# Beta factor, threshold scaling and thresholdless lasing

## Model, definitions and result

A single cavity mode containing $n$ photons is coupled to an ensemble of identical emitters, of which $N$ are excited. The energy of the mode decays at the rate $\kappa$, so a photon stays in the cavity for a mean time $1/\kappa$. With the mode empty, an excited emitter in the cavity decays at the total rate $\gamma$. The **beta factor** $\beta$, with $0<\beta\le 1$, is the fraction of these decays that put a photon into the mode.

By Einstein's relation for a single mode, stimulated emission is $n$ times as fast as spontaneous emission into that mode. The lower level of the transition is taken to be emptied at once, so the emitters absorb no photons. A pump creates excitations at the constant rate $R$. The model thus consists of five processes.

| Process | Rate | Change of $N$ | Change of $n$ |
|---|---|---|---|
| Pumping | $R$ | $+1$ | $0$ |
| Decay into other channels | $(1-\beta)\gamma N$ | $-1$ | $0$ |
| Spontaneous emission into the mode | $\beta\gamma N$ | $-1$ | $+1$ |
| Stimulated emission | $\beta\gamma Nn$ | $-1$ | $+1$ |
| Cavity loss | $\kappa n$ | $0$ | $-1$ |

From here on $n$ and $N$ denote mean values, and the output is the total flux $\kappa n$ of photons leaving the mode. We define the threshold pump rate and the reduced pump by

$$R_{\rm th}=\frac{\kappa}{\beta},\qquad r=\frac{R}{R_{\rm th}}=\frac{\beta R}{\kappa}.$$

The stationary output is described by its yield $Y$ and its slope efficiency $\eta$,

$$Y=\frac{\kappa n}{R},\qquad \eta=\frac{d(\kappa n)}{dR}=\beta\,\frac{dn}{dr}.$$

The **jump** $J$ is the ratio of the yield at $R\to\infty$ to the yield at $R\to0$. The **relative threshold width** $\Delta r$ is the interval of $r$ over which $\eta$ rises from $1/4$ to $3/4$.

When correlations between the emitter and photon numbers are discarded, the stationary state obeys

$$R=\frac{\kappa\,n\,(1+\beta n)}{\beta\,(n+1)}. \tag{1}$$

The photon number at threshold, the jump and the width are

$$n_{\rm th}=\beta^{-1/2},\qquad J=\frac1\beta,\qquad \Delta r=4\sqrt{\frac{\beta(1-\beta)}{3}}, \tag{2}$$

where the formula for the width requires $\beta\le1/4$. For $\beta=1$ the photon number is $n=R/\kappa$ at every pump rate. We obtain these statements first from the fixed point of two differential equations, and then by counting the photons descended from one spontaneous emission.

## First derivation: fixed point of the rate equations

### Stationary state

Add the rates in the table with their signs, and replace the mean of the product of emitter number and photon number by the product of the means. This gives

$$\frac{dn}{dt}=\beta\gamma N(n+1)-\kappa n,\qquad \frac{dN}{dt}=R-\gamma N-\beta\gamma Nn. \tag{3}$$

Setting the first derivative to zero fixes the number of excited emitters,

$$N=N_\infty\,\frac{n}{n+1},\qquad N_\infty=\frac{\kappa}{\beta\gamma}. \tag{4}$$

Here $N_\infty$ is the number at which the gain $\beta\gamma N$ would equal the loss $\kappa$. Setting the second derivative to zero gives $R=\gamma N(1+\beta n)$, and inserting (4) yields (1).

In terms of $r$, equation (1) is the quadratic

$$\beta n^2+(1-r)\,n-r=0. \tag{5}$$

For $r>0$ the product of its roots, $-r/\beta$, is negative. One root is therefore positive and the other is negative and is rejected. The positive root is

$$n=\frac{r-1+\sqrt{D}}{2\beta},\qquad D=(r-1)^2+4\beta r. \tag{6}$$

### Stability

Small deviations $(\delta n,\delta N)$ from this state evolve with the Jacobian matrix of (3). After $N$ is eliminated with (4), that matrix is

$$M=\begin{pmatrix}-\dfrac{\kappa}{n+1}&\beta\gamma(n+1)\\ -\dfrac{\kappa n}{n+1}&-\gamma(1+\beta n)\end{pmatrix}.$$

Both diagonal elements are negative, so the trace is negative. The determinant is positive:

$$\det M=\kappa\gamma\,\frac{1+2\beta n+\beta n^2}{n+1}.$$

A real $2\times2$ matrix with negative trace and positive determinant has two eigenvalues with negative real parts. The stationary state is therefore stable against small perturbations at every pump rate, and no change of stability occurs at threshold.

### Threshold

At $r=1$ the linear term of (5) vanishes. What remains is $\beta n^2=1$, so $n_{\rm th}=\beta^{-1/2}$.

This point has a geometric meaning. Let $s=d\ln n/d\ln R$ be the slope of the input–output curve on doubly logarithmic axes. Logarithmic differentiation of (1) gives

$$\frac1s=1+\frac{\beta n}{1+\beta n}-\frac{n}{1+n}=1-\frac{1-\beta}{1+\beta+\beta n+1/n}.$$

For $\beta<1$ the slope is greatest where $\beta n+1/n$ is least, which is at $n=\beta^{-1/2}$. Thus $R_{\rm th}$ is the pump rate at the steepest point of the logarithmic curve. There the denominator equals $(1+\sqrt\beta)^2$, and

$$s_{\max}=\frac{1+\beta^{-1/2}}{2}. \tag{7}$$

### Jump

For small $r$, $\sqrt D=1-(1-2\beta)r+O(r^2)$. For large $r$, $\sqrt D=r-1+2\beta+O(1/r)$. Equation (6) then has the limiting forms

$$n=r+O(r^2)\quad(r\to0),\qquad n=\frac{r-1+\beta}{\beta}+O(1/r)\quad(r\to\infty).$$

Since $Y=\beta n/r$, the yield tends to $\beta$ at weak pumping and to $1$ at strong pumping. On logarithmic axes the curve passes from the line $\kappa n=\beta R$ to the parallel line $\kappa n=R$. The two lines differ by the factor $J=1/\beta$.

### Width

Completing the square in the discriminant gives

$$D=(r-r_c)^2+w^2,\qquad r_c=1-2\beta,\qquad w=2\sqrt{\beta(1-\beta)}.$$

Differentiation of (6) then yields

$$\eta=\frac12\left[1+\frac{r-r_c}{\sqrt{(r-r_c)^2+w^2}}\right]. \tag{8}$$

For $\beta<1$ this function rises monotonically from $\beta$ at $r=0$ toward $1$. It takes the values $1/4$ and $3/4$ where the fraction in the bracket equals $-1/2$ and $+1/2$, that is, at

$$r_\mp=r_c\mp\frac{w}{\sqrt3}.$$

The lower point lies at a non-negative pump rate if the initial slope $\beta$ does not exceed $1/4$. The difference $r_+-r_-=2w/\sqrt3$ is the width stated in (2). For small $\beta$ it approaches $(4/\sqrt3)\,\beta^{1/2}$.

The exponents of the width and of $n_{\rm th}$ combine into one scaling law. Put $r=1+2\sqrt\beta\,x$ and $n=y/\sqrt\beta$. Equation (5) becomes $y^2-2xy-1=2\sqrt\beta\,x$. As $\beta\to0$ at fixed $x$ the right side vanishes, and

$$\sqrt\beta\,n\;\to\;x+\sqrt{x^2+1},\qquad x=\frac{r-1}{2\sqrt\beta}.$$

Curves for different small values of $\beta$ thus coincide near threshold when the pump axis is scaled by $\beta^{1/2}$ and the photon axis by $\beta^{-1/2}$. If instead $r$ is held fixed, (6) gives $\beta n\to\max(r-1,0)$, a curve with a sharp corner at $r=1$.

### The case $\beta=1$

For $\beta=1$ the discriminant is the perfect square $(r+1)^2$, and (6) reduces to $n=r=R/\kappa$. The yield, the slope efficiency and the logarithmic slope all equal $1$ at every pump rate. The input–output curve is a straight line through the origin, which is the meaning given here to **thresholdless lasing**.

The step in the input–output curve becomes lower and more gradual as $\beta$ grows, and at $\beta=1$ only the straight line $n=r$ remains. The figure shows the photon number (6) against the reduced pump on doubly logarithmic axes for $\beta$ = 0.0001, 0.01, 0.2 and $1$. Each curve with $\beta<1$ starts along that line, is steepest at $r=1$, where $n=\beta^{-1/2}$, and approaches a parallel line that lies higher by the factor $J=1/\beta$.

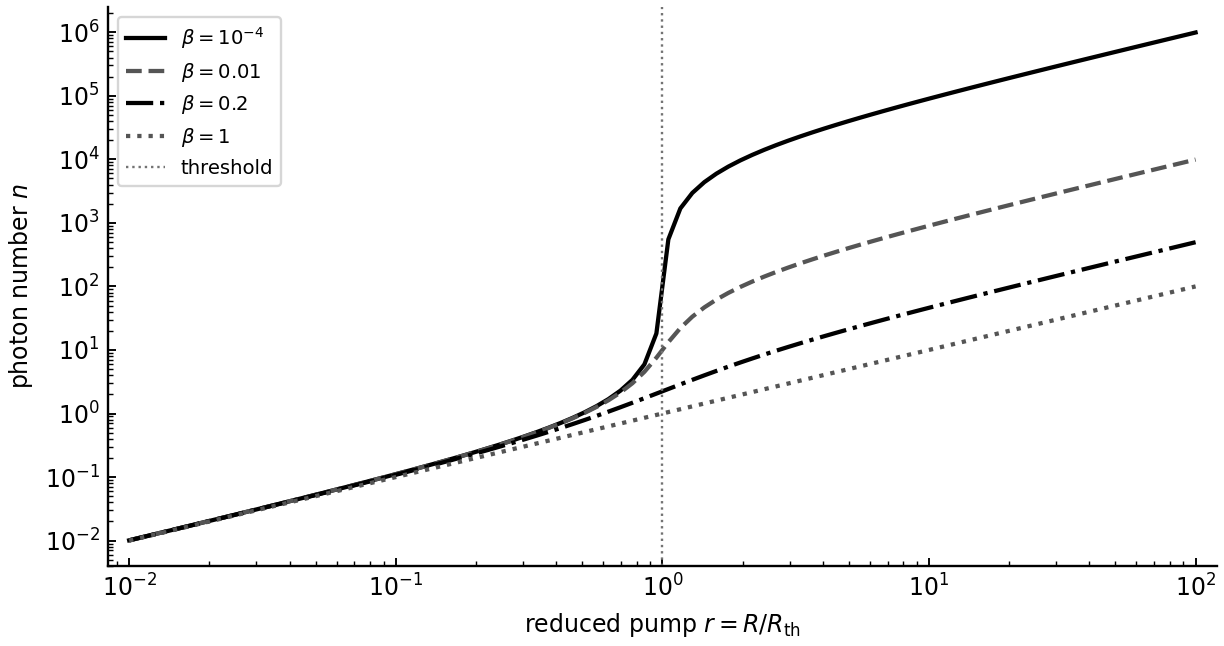

## Second derivation: counting photon cascades

This route uses the table of processes and none of equations (3)–(8). Assume a stationary state in which the number of excited emitters is held at a constant value $N$, to be determined at the end by counting quanta. Write $G=\beta\gamma N$.

Spontaneous emission then feeds photons into the mode at the rate $G$; call these photons *seeds*. The rates of stimulated emission and of loss, $Gn$ and $\kappa n$, are both proportional to $n$. We may therefore attach bookkeeping labels to the photons and let each one, independently of the rest, produce daughters at the rate $G$ and escape at the rate $\kappa$. A seed together with all its descendants is a *cascade*.

### Size of a cascade

The time $t$ that a photon spends in the cavity has the probability density $\kappa e^{-\kappa t}$. For a given $t$, the number of its daughters follows a Poisson distribution of mean $Gt$. The probability of $k$ daughters is therefore

$$p_k=\int_0^\infty\kappa e^{-\kappa t}\,e^{-Gt}\frac{(Gt)^k}{k!}\,dt=\frac{m^k}{(1+m)^{k+1}},\qquad m=\frac{G}{\kappa}.$$

The mean number of daughters is $\sum_k kp_k=m$. Each photon reproduces independently of its ancestry, so each generation is on average $m$ times as large as the one before. With the seed as generation zero, generation $j$ has the mean size $m^j$. The mean size of the whole cascade, seed included, is

$$S=\sum_{j=0}^\infty m^j=\frac{1}{1-m}. \tag{9}$$

For $m\ge1$ the series diverges. Every photon costs one excitation, so a finite pump cannot sustain a stationary stream of such cascades. Hence $m<1$, and the gain stays below the loss at every pump rate.

Cascades start at the rate $G$ and contain $S$ photons on average, so photons pass through the cavity at the rate $GS$. Little's law states that the mean population of a stationary system equals its throughput times the mean time of stay. It gives

$$n=\frac{GS}{\kappa}=\frac{m}{1-m}=S-1. \tag{10}$$

### Cost of a cascade

Decays into other channels and seeds occur in the ratio $(1-\beta):\beta$. For each cascade the pump must therefore supply $S$ excitations that become photons of the mode, and on average $(1-\beta)/\beta$ more that are lost elsewhere:

$$R=G\left(S+\frac{1-\beta}{\beta}\right). \tag{11}$$

With $G=\kappa m$ and (9), this reads

$$r=(1-\beta)\,m+\frac{\beta m}{1-m}=m+\frac{\beta m^2}{1-m}. \tag{12}$$

The right side increases monotonically from $0$ to $\infty$ as $m$ goes from $0$ to $1$. Each pump rate thus determines one value of $m$, and with it $N$. By (10), $m=n/(n+1)$ and $m/(1-m)=n$, so (12) becomes $r=n(1+\beta n)/(n+1)$. This is (1).

### Jump and threshold

The yield is the share of the cost (11) that goes into the cascade,

$$Y=\frac{S}{S+(1-\beta)/\beta}.$$

At weak pumping $m\to0$ and a cascade consists of its seed alone, so $S\to1$ and $Y\to\beta$. At strong pumping $m\to1$ and $S\to\infty$, while the loss per cascade stays fixed, so $Y\to1$. The ratio of the two limits is $J=1/\beta$.

Setting $r=1$ in the second form of (12) gives $(1-m)^2=\beta m^2$. Since $0<m<1$, the solution is

$$m_{\rm th}=\frac{1}{1+\sqrt\beta},\qquad S_{\rm th}=1+\beta^{-1/2}.$$

Equation (10) then gives $n_{\rm th}=\beta^{-1/2}$. The yield at this point is $\sqrt\beta$, the geometric mean of its two limits.

### Width

A small increase $dm$ raises the output $\kappa m/(1-m)$ by $\kappa S^2\,dm$. It raises the flux into other channels, $\kappa m(1-\beta)/\beta$, by $\kappa S_0^2\,dm$, where $S_0^2=(1-\beta)/\beta$. The pump supplies both increases, so

$$\eta=\frac{S^2}{S^2+S_0^2}. \tag{13}$$

The slope efficiency is $1/4$ at $S=S_0/\sqrt3$ and $3/4$ at $S=\sqrt3\,S_0$. A cascade contains at least its seed, so the first value is attainable if $S_0\ge\sqrt3$, that is, if $\beta\le1/4$.

To convert these sizes into pump rates, insert $m=1-1/S$ in (12) and write $S=S_0e^{u}$. Because $\beta S_0=(1-\beta)/S_0=\sqrt{\beta(1-\beta)}$,

$$r=1-2\beta+\beta S-\frac{1-\beta}{S}=1-2\beta+2\sqrt{\beta(1-\beta)}\,\sinh u.$$

The two points have $e^{u}=3^{\mp1/2}$, and hence $\sinh u=\mp1/\sqrt3$. Their separation is $\Delta r=4\sqrt{\beta(1-\beta)/3}$, as stated in (2).

Equation (13) also shows the origin of the exponent $1/2$. The output responds to a change of gain as $S^2$, so it overtakes the response of the other channels when $S$ reaches $S_0$. For small $\beta$ this happens when the relative deficit of gain, $1-m=1/S$, has fallen to about $\beta^{1/2}$.

### The case $\beta=1$

For $\beta=1$ the loss term in (11) vanishes. Then $R=GS$, and (10) gives $n=R/\kappa$. The cascades still grow with the pump, since $S=1+R/\kappa$. The fraction of photons produced by stimulated emission is $(S-1)/S=m$, and it passes $1/2$ at $n=1$. The changeover from spontaneous to stimulated emission therefore takes place in the thresholdless laser too. It leaves no mark on the output because both kinds of emission feed the same mode.

## Example: a model quantum-dot micropillar

Consider a model of an InAs quantum-dot micropillar with $\beta$ = 0.2, in which each dot is one emitter. We assume a photon energy $\hbar\omega$ of 1.3 eV, a quality factor $Q=\omega/\kappa$ of 30000 and a decay rate $\gamma$ of 4 ns⁻¹. The rates, emitter numbers, current and power below belong to this model.

The cavity loss rate is $\kappa$ = 65.8 ns⁻¹, and the threshold pump rate is 329 ns⁻¹. If every injected electron creates one excitation, the threshold current is 52.7 nA. At threshold the mode holds 2.24 photons and emits a power $\hbar\omega\kappa n_{\rm th}$ of 30.7 nW. The mean number of excited dots is then 56.9, and it approaches $N_\infty$ = 82.3 at strong pumping.

Equations (4), (6) and (8), with $m=n/(n+1)$ and $Y=\beta n/r$, give the following values.

| $r$ | $n$ | $N$ | Stimulated fraction $m$ | Yield $Y$ | Slope $\eta$ |
|---|---|---|---|---|---|
| 0.1 | 0.108 | 8.05 | 0.0979 | 0.217 | 0.235 |
| 0.5 | 0.766 | 35.7 | 0.434 | 0.306 | 0.438 |
| 1 | 2.24 | 56.9 | 0.691 | 0.447 | 0.724 |
| 3 | 11.3 | 75.6 | 0.919 | 0.755 | 0.974 |
| 10 | 46.1 | 80.5 | 0.979 | 0.922 | 0.998 |

The slope efficiency passes $1/4$ at $r_-$ = 0.138 and $3/4$ at $r_+$ = 1.06. The transition is thus nearly as wide as the threshold pump rate itself. The quantities in (2) and (7) depend on $\beta$ alone, so the pillar can be compared with lasers of smaller beta factor without further parameters.

| $\beta$ | $n_{\rm th}$ | $J$ | $\Delta r$ | $s_{\max}$ |
|---|---|---|---|---|
| 0.2 | 2.24 | 5 | 0.924 | 1.62 |
| 0.01 | 10 | 100 | 0.230 | 5.50 |
| 0.0001 | 100 | 10000 | 0.0231 | 50.5 |

## What each route assumes

**Shared premises.** Both routes describe emission by transition rates, with no coherent exchange between the emitters and the field. Both take one mode, identical emitters, no absorption, and values of $\beta$, $\gamma$ and $\kappa$ that do not depend on the pump. Both treat $R$ as independent of $N$, which requires a supply of unexcited emitters. To cover all pump rates, the ensemble must contain at least $N_\infty$ emitters.

**The rate-equation route** assumes that the mean of a product factorises. To see where this enters, let $\tilde N$ and $\tilde n$ be the fluctuating integer numbers, and let $C=\langle\tilde N\tilde n\rangle-Nn$ be their covariance. The mean rate of stimulated emission is then $\beta\gamma(Nn+C)$. Without factorisation, the stationary balances for the photons and for the total number of quanta are

$$\kappa n=\beta\gamma\,[N(n+1)+C],\qquad R=\kappa n+(1-\beta)\gamma N.$$

Eliminating $N$ gives

$$R=\frac{\kappa\,n\,(1+\beta n)}{\beta\,(n+1)}-\frac{(1-\beta)\,\gamma\,C}{n+1}. \tag{14}$$

The first route sets $C=0$, which reduces (14) to (1). It makes this assumption at all times, and in return it describes time dependence and establishes the local stability of the stationary state.

**The cascade route** assumes stationarity from the outset and so does not address stability. It also holds the number of excited emitters fixed, so that one photon does not deplete the gain seen by another. This implies $C=0$ and is a stronger condition, because a fluctuating emitter number could also have zero covariance with the photon number.

The cascade route needs less about the escape of photons. The mean number of daughters is $G$ times the mean time of stay, and Little's law involves that same mean. Equations (9)–(13) therefore hold for any distribution of independent stay times with mean $1/\kappa$, provided that a photon stimulates emission at the constant rate $G$ throughout its stay.

**The thresholdless case** needs neither factorisation nor a fixed emitter number. The covariance term in (14) carries the factor $1-\beta$ and vanishes at $\beta=1$, whatever the value of $C$. The relation $n=R/\kappa$ then follows from the conservation of quanta in any stationary state of the five processes. The formulas (2) for $\beta<1$ have been derived under the additional premise $C=0$.